\section*{Stored levels of a symmetric subthreshold latch}

Two cross-coupled inverters hold a bit if their node equations have two stable solutions. For matched transistors in subthreshold conduction, these solutions follow from a current balance. The derivation below gives the stored levels, the lowest supply that permits them, and their form near that supply.

\subsection*{Premises and conventions}

Voltages are measured from ground and the supply is $V_{DD}>0$. The thermal voltage is $v_t=k_BT/q$, with $q>0$ the elementary charge. The premises are:
\begin{itemize}
\item Both transistors of each inverter conduct in subthreshold, with the same slope factor $n\ge 1$ and the same current prefactor $I_0>0$, into which the threshold voltage is absorbed.
\item The drain voltage enters through the factor $1-e^{-V_{DS}/v_t}$ alone, and the gates draw no static current.
\item Each storage node has a constant positive capacitance to a fixed potential.
\end{itemize}
For an inverter with input $V_{in}$ and output $V_{out}$, the pull-down and pull-up currents are then
\begin{equation}
I_n=I_0e^{V_{in}/(nv_t)}\left(1-e^{-V_{out}/v_t}\right),\qquad
I_p=I_0e^{(V_{DD}-V_{in})/(nv_t)}\left(1-e^{-(V_{DD}-V_{out})/v_t}\right).
\label{eq:currents}
\end{equation}

Measure voltages from mid-supply in units of $v_t$:
\begin{equation}
D=\frac{V_{DD}}{2v_t},\qquad V_{in}=\frac{V_{DD}}{2}+v_tx,\qquad V_{out}=\frac{V_{DD}}{2}+v_tz .
\end{equation}
With $I_*=I_0e^{D/n}$, the net current charging the output is
\begin{equation}
F(x,z)=I_p-I_n=I_*\left[e^{-x/n}\left(1-e^{-D+z}\right)-e^{x/n}\left(1-e^{-D-z}\right)\right].
\label{eq:F}
\end{equation}

\subsection*{Step 1: the static inverter curve}

In steady state $F=0$. The exponentials in $x$ are positive, so the two brackets in \eqref{eq:F} must have the same sign or both vanish. Both being negative would require $z>D$ and $z<-D$ together, and both vanishing would require $z=D$ and $z=-D$ together. Neither is possible for $D>0$. Hence both are positive and $-D<z<D$: the output lies between the rails.

Write $z=-w$. Solving $F=0$ for the input gives
\begin{equation}
x=h(w)=\frac n2\ln\frac{1-e^{-D-w}}{1-e^{-D+w}},\qquad -D<w<D .
\label{eq:h}
\end{equation}
Exchanging $w$ and $-w$ inverts the fraction, so $h$ is odd. Its derivative is
\begin{equation}
h'(w)=\frac n2\left[\varphi(D+w)+\varphi(D-w)\right],\qquad \varphi(u)=\frac1{e^u-1}.
\label{eq:hp}
\end{equation}
Both terms are positive, so $h$ increases strictly. It tends to $\pm\infty$ as $w\to\pm D$. It therefore has an odd, strictly increasing inverse $g$, defined for every real input, and the inverter curve is
\begin{equation}
z=-g(x).
\end{equation}

\subsection*{Step 2: every latch equilibrium is antisymmetric}

Let the two storage nodes be at $V_A=V_{DD}/2+v_ta$ and $V_B=V_{DD}/2+v_tb$. Each node is the output of an inverter driven by the other, so at equilibrium
\begin{equation}
a=-g(b),\qquad b=-g(a).
\end{equation}
Put $c=-b$. Because $g$ is odd, these equations become $a=g(c)$ and $c=g(a)$. If $c>a$, the increase of $g$ gives $g(c)>g(a)$, which says $a>c$, a contradiction. The case $c<a$ fails in the same way. Thus $c=a$, or
\begin{equation}
b=-a,\qquad V_A+V_B=V_{DD}.
\end{equation}
The two conditions reduce to $a=g(a)$, which is equivalent to
\begin{equation}
h(a)=a .
\label{eq:fixed}
\end{equation}

\subsection*{Step 3: when two stored states exist}

The value $a=0$ solves \eqref{eq:fixed} at every supply. To count the other solutions, use
\begin{equation}
\varphi''(u)=\frac{e^u(e^u+1)}{(e^u-1)^3}>0\qquad(u>0).
\end{equation}
So $\varphi'$ increases, and for $0<w<D$
\begin{equation}
h''(w)=\frac n2\left[\varphi'(D+w)-\varphi'(D-w)\right]>0 .
\end{equation}
Thus $h$ is strictly convex on this interval. Since $h(0)=0$, the ratio $h(w)/w$ increases strictly from its limit
\begin{equation}
h'(0)=\frac{n}{e^D-1}
\label{eq:hzero}
\end{equation}
to infinity as $w\to D$. It passes through 1 once if $h'(0)<1$, and never if $h'(0)\ge1$. There is therefore one positive solution $a=\eta$, with its mirror image $a=-\eta$, precisely when $e^D>1+n$. In terms of the supply,
\begin{equation}
V_{DD}>V_{min}=2v_t\ln(1+n).
\label{eq:vmin}
\end{equation}

\subsection*{Step 4: the equation for the levels}

Insert $w=\eta$ and $h(\eta)=\eta$ in \eqref{eq:h}, multiply by $2/n$, and exponentiate:
\begin{equation}
e^{2\eta/n}\left(1-e^{-D+\eta}\right)=1-e^{-D-\eta}.
\end{equation}
Multiplication by $e^{-\eta/n}$ makes the two sides mirror images:
\begin{equation}
e^{\eta/n}-e^{-\eta/n}=e^{-D}\left[e^{(1+1/n)\eta}-e^{-(1+1/n)\eta}\right].
\end{equation}
Each difference is twice a hyperbolic sine. With $y=v_t\eta$, the stored levels are
\begin{equation}
V_H=\frac{V_{DD}}2+y,\qquad V_L=\frac{V_{DD}}2-y,
\end{equation}
where $y>0$ satisfies
\begin{equation}
\exp\left(\frac{V_{DD}}{2v_t}\right)=\frac{\sinh\left[(1+1/n)\,y/v_t\right]}{\sinh\left[y/(nv_t)\right]} .
\label{eq:levels}
\end{equation}

This equation has no second positive root. Let $\Lambda(\eta)$ be the logarithm of its right-hand side. Then
\begin{equation}
\eta\,\Lambda'(\eta)=s_1\coth s_1-s_2\coth s_2,\qquad s_1=\left(1+\frac1n\right)\eta,\quad s_2=\frac{\eta}{n}.
\end{equation}
The function $s\coth s$ increases for $s>0$, because
\begin{equation}
\frac{d}{ds}(s\coth s)=\frac{\sinh 2s-2s}{2\sinh^2 s}>0 .
\end{equation}
As $s_1>s_2$, $\Lambda$ increases strictly, so the root of \eqref{eq:levels} is the level found in Step 3.

\subsection*{Step 5: stability}

Let $C_A$ and $C_B$ be the node capacitances. The node equations are
\begin{equation}
C_Av_t\frac{da}{dt}=F(b,a),\qquad C_Bv_t\frac{db}{dt}=F(a,b).
\end{equation}
At an equilibrium define, for the inverter driving node A, $p_A=-\partial F/\partial z$ and $q_A=-\partial F/\partial x$, and likewise $p_B$ and $q_B$. From \eqref{eq:F},
\begin{equation}
-\frac{\partial F}{\partial z}=I_*\left[e^{-x/n}e^{-D+z}+e^{x/n}e^{-D-z}\right]>0,\qquad
-\frac{\partial F}{\partial x}=\frac{I_p+I_n}{n}>0 .
\end{equation}
The linearised system has the matrix
\begin{equation}
M=\frac1{v_t}\begin{pmatrix}-p_A/C_A&-q_A/C_A\\-q_B/C_B&-p_B/C_B\end{pmatrix},\qquad
\det M=\frac{p_Ap_B-q_Aq_B}{v_t^2C_AC_B}.
\end{equation}
Its trace is negative. Both eigenvalues therefore have negative real parts when $\det M>0$, while $\det M<0$ gives one positive eigenvalue.

Differentiating $F(x,-g(x))=0$ gives $g'(x)=q/p$, the magnitude of the inverter gain. The two inputs are opposite in sign and $g'$ is even, so both gains are equal. The stability condition is thus $g'(a)<1$.

At a stored state, $g'(\eta)=1/h'(\eta)$. Strict convexity with $h(0)=0$ gives $h'(\eta)>h(\eta)/\eta=1$, so the gain is below 1 and both stored states are stable. At the midpoint, \eqref{eq:hzero} gives $g'(0)=(e^D-1)/n$, which exceeds 1 above $V_{min}$. The midpoint is then unstable.

\subsection*{Step 6: the levels near onset}

For small $s$, $\ln(\sinh s/s)=s^2/6+O(s^4)$. Applied to both hyperbolic sines in \eqref{eq:levels}, this gives
\begin{equation}
D=\ln(1+n)+\frac{\eta^2}{6}\left[\left(1+\frac1n\right)^2-\frac1{n^2}\right]+O(\eta^4).
\end{equation}
The square bracket equals $(n+2)/n$. Because $\Lambda$ is continuous and strictly increasing, $\eta\to0$ as the supply falls to $V_{min}$. Substituting $D-\ln(1+n)=(V_{DD}-V_{min})/(2v_t)$ yields the leading term
\begin{equation}
y\simeq\sqrt{\frac{3n\,v_t\,(V_{DD}-V_{min})}{n+2}}\qquad (V_{DD}\to V_{min}^{+}).
\label{eq:onset}
\end{equation}
The separation of the levels, $2y$, starts from zero as a square root of the excess supply.

\subsection*{Step 7: closed form for $n=1$}

For $n=1$, the identity $\sinh2\eta=2\sinh\eta\cosh\eta$ reduces \eqref{eq:levels} to $e^D=2\cosh\eta$. Hence
\begin{equation}
y=v_t\,\operatorname{arcosh}\left[\frac12\exp\left(\frac{V_{DD}}{2v_t}\right)\right],\qquad V_{min}=2v_t\ln2 .
\label{eq:none}
\end{equation}
The same relation gives $e^{D+\eta}-1=e^{2\eta}$ and $e^{D-\eta}-1=e^{-2\eta}$. Equation \eqref{eq:hp} then becomes $h'(\eta)=\cosh2\eta$, so the gain magnitude of each inverter at a stored state is
\begin{equation}
g'(\eta)=\frac1{\cosh(2y/v_t)} .
\label{eq:gain}
\end{equation}

\subsection*{Numerical illustration}

Take the ideal latch with $n=1$ at $T=300$ K and $V_{DD}=50$ mV. The thermal voltage is $v_t=25.85$ mV, so $D=0.9670$. The onset supply is $V_{min}=35.84$ mV, which is below $V_{DD}$, and the latch has two stored states.

Equation \eqref{eq:none} gives $y=20.02$ mV. The stored levels are
\begin{equation}
V_H=45.02\ \mathrm{mV},\qquad V_L=4.982\ \mathrm{mV}.
\end{equation}
As a check, the node at $V_H$ has its input at $V_L$. In units of $I_*$, its pull-up current is $e^\eta(1-e^{-D+\eta})=0.3802$ and its pull-down current is $e^{-\eta}(1-e^{-D-\eta})=0.3802$, so the currents balance.

By \eqref{eq:gain}, the gain magnitude of each inverter at these levels is 0.407, below 1 as stability requires. The onset formula \eqref{eq:onset} gives $y\simeq19.13$ mV, which is lower than the value from \eqref{eq:none} by 4.4\%.

The two stored levels split from the midpoint at $V_{min}$ and approach the rails as the supply rises, while the onset formula increasingly underestimates their separation. The figure shows the equilibrium node voltages against $V_{DD}$ for $n=1$ and $T=300$ K, with the exact levels from \eqref{eq:none} and the approximate ones from \eqref{eq:onset}. Below $V_{min}$ all curves coincide at the single equilibrium $V_{DD}/2$.

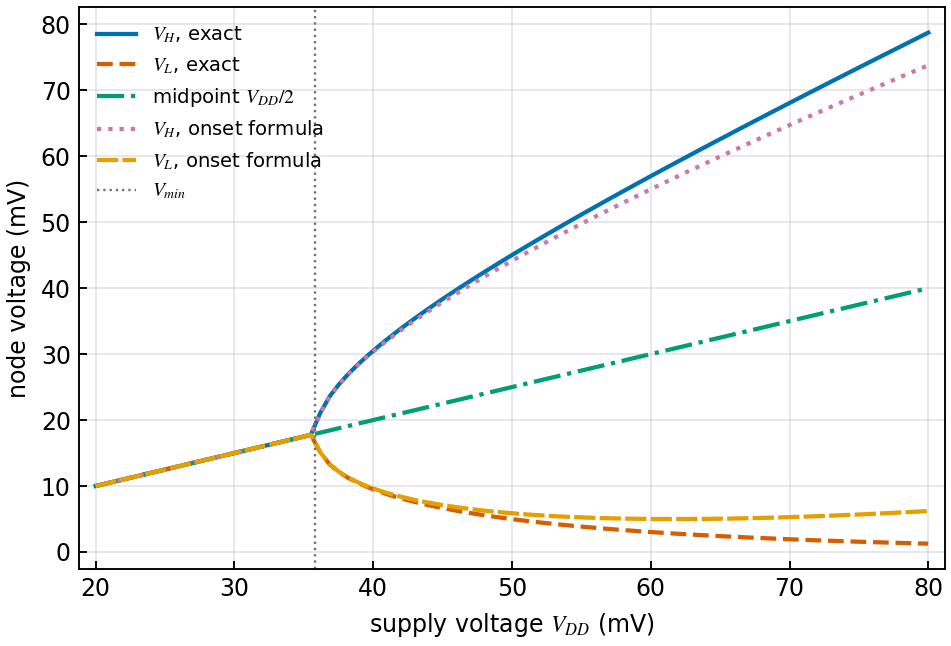

